An Ising wall separates two ferroelectric domains: the switching polarization passes through zero, and the perpendicular in-plane (Bloch) component $q$ is absent. In panel (a), three such walls from a continuum model differ only in $\kappa$, the gradient stiffness of $q$. Each coloured curve is the lowest mode $\varphi(x)$ by which $q$ could appear, uniform along the wall and drawn with the same height. The white curve is $W_{qq}$, the second derivative of the local energy density with respect to $q$.

**Task.** For exactly one mode, $W_{qq}$ averaged with weight $\varphi^2$ is positive, so the local energy resists the Bloch component. Identify it from the shapes in panel (a), before using panel (b). Then decide in which contribution the rise of the eigenvalue $\omega_0$ from the orange to the green mode appears: gradient cost or local energy.

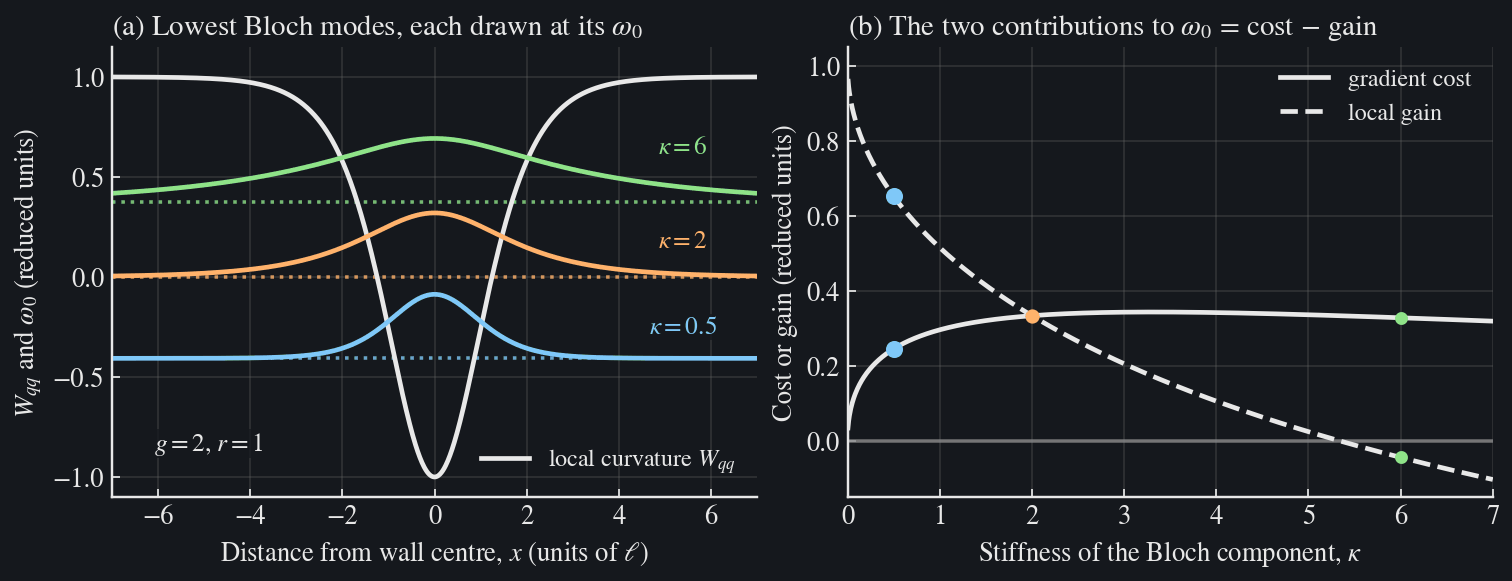

**Line of reasoning.** Split the eigenvalue into two averages over the mode:

$$\omega_0=\underbrace{\kappa\,\frac{\int\varphi'^2\,dx}{\int\varphi^2\,dx}}_{\text{gradient cost}}-\underbrace{\left(-\frac{\int W_{qq}\,\varphi^2\,dx}{\int\varphi^2\,dx}\right)}_{\text{local gain}}$$

Mark the two places where the white curve passes through zero. Weight between them lowers $\omega_0$; weight outside raises it. All three modes sample the same well, so the one with the largest share of its weight outside must be the exception. That is the green mode, whose tails are still well above their dotted baseline at the edges of the panel. Its point on the dashed curve in panel (b) confirms the negative gain.

For the second question, compare the orange and green points on the solid curve. Both lie near 0.33, although the stiffness has tripled. Dividing by $\kappa$ gives the normalized mean-square slope: about $0.33/2\approx0.17$ for orange and $0.33/6\approx0.055$ for green. The broader shape has cancelled the threefold stiffness almost completely, so the rise in $\omega_0$ appears in the local energy.

Its cause is still the stiffness. Had the mode kept its orange shape at $\kappa=6$, the gradient cost would have tripled to 1.00, giving $\omega_0\approx1.00-0.33=0.67$. Spreading into the domains saves about 0.67 of gradient cost and sacrifices only about 0.38 of local gain, which brings $\omega_0$ down to 0.37.

The dashed curve's zero crossing marks the stiffness at which the well and its surroundings balance exactly. There, the height of the solid curve is $\omega_0$ itself.

Now continue beyond the plotted range. For large $\kappa$, the decay rate of the tails falls as $1/\kappa$, so the gradient cost, $\kappa$ times a squared slope, also falls as $1/\kappa$. The mode samples almost nothing but domain, and $\omega_0$ approaches the white plateau in panel (a). In the stiff limit, the wall's resistance to a Bloch component is the domains' own local curvature, with no gradient contribution left.